# Choosing a momentum cutoff for the electron gas

Suppose you want a cheap correlation energy for a dense, spin-unpolarized uniform electron gas. You keep only the ring terms, the part that describes screening, and use the long-wavelength response $R(u)$ at every momentum transfer $q$ up to a cutoff $q_c$. You have one setting to choose: $Z=q_c/2k_F$, where $k_F$ is the Fermi momentum.

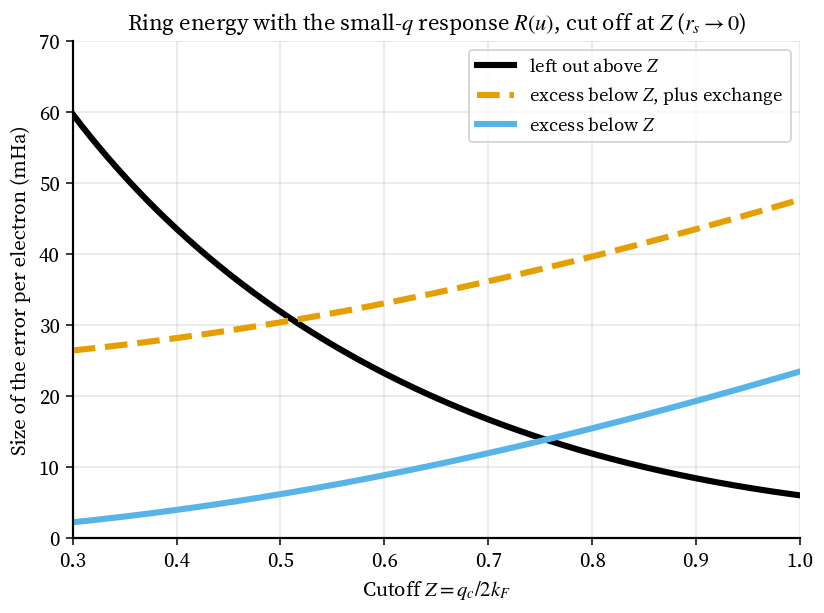

Start with the black curve. It is the correlation energy you lose by stopping at $Z$, so it leaves your result not negative enough. The light blue curve works the other way: below the cutoff, the simple response makes the energy too negative. Where these two meet, the errors cancel, and you recover the ring energy of the full response. Read that $Z$ off the axis and double it: that is your cutoff in units of $k_F$.

Choose it if your reference is a ring calculation, also called RPA.

If you want the actual correlation energy, follow the dashed orange curve instead. Second-order exchange is positive and your model lacks it, so it adds to the excess. The crossing moves left, to just above $Z=0.5$. The cutoff is then close to $k_F$ itself.

How carefully must you set it? Take this second purpose and go up to $Z=0.6$. Black reads about 23, orange about 33. Your energy is now too negative by roughly 10 mHa per electron, so the first decimal of $Z$ already matters.

You don't need to retune $Z$ for each density, provided the gas is dense enough: these curves are the high-density limit, where the errors no longer depend on density.

Now look at the height of the crossing you chose. At the orange one, two errors of about 30 mHa each are hiding behind a correct total. So use these cutoffs for total energies. If you need to know how much each momentum transfer contributes, neither crossing will help: pay for the full response and, if you want the actual correlation energy, for second-order exchange too.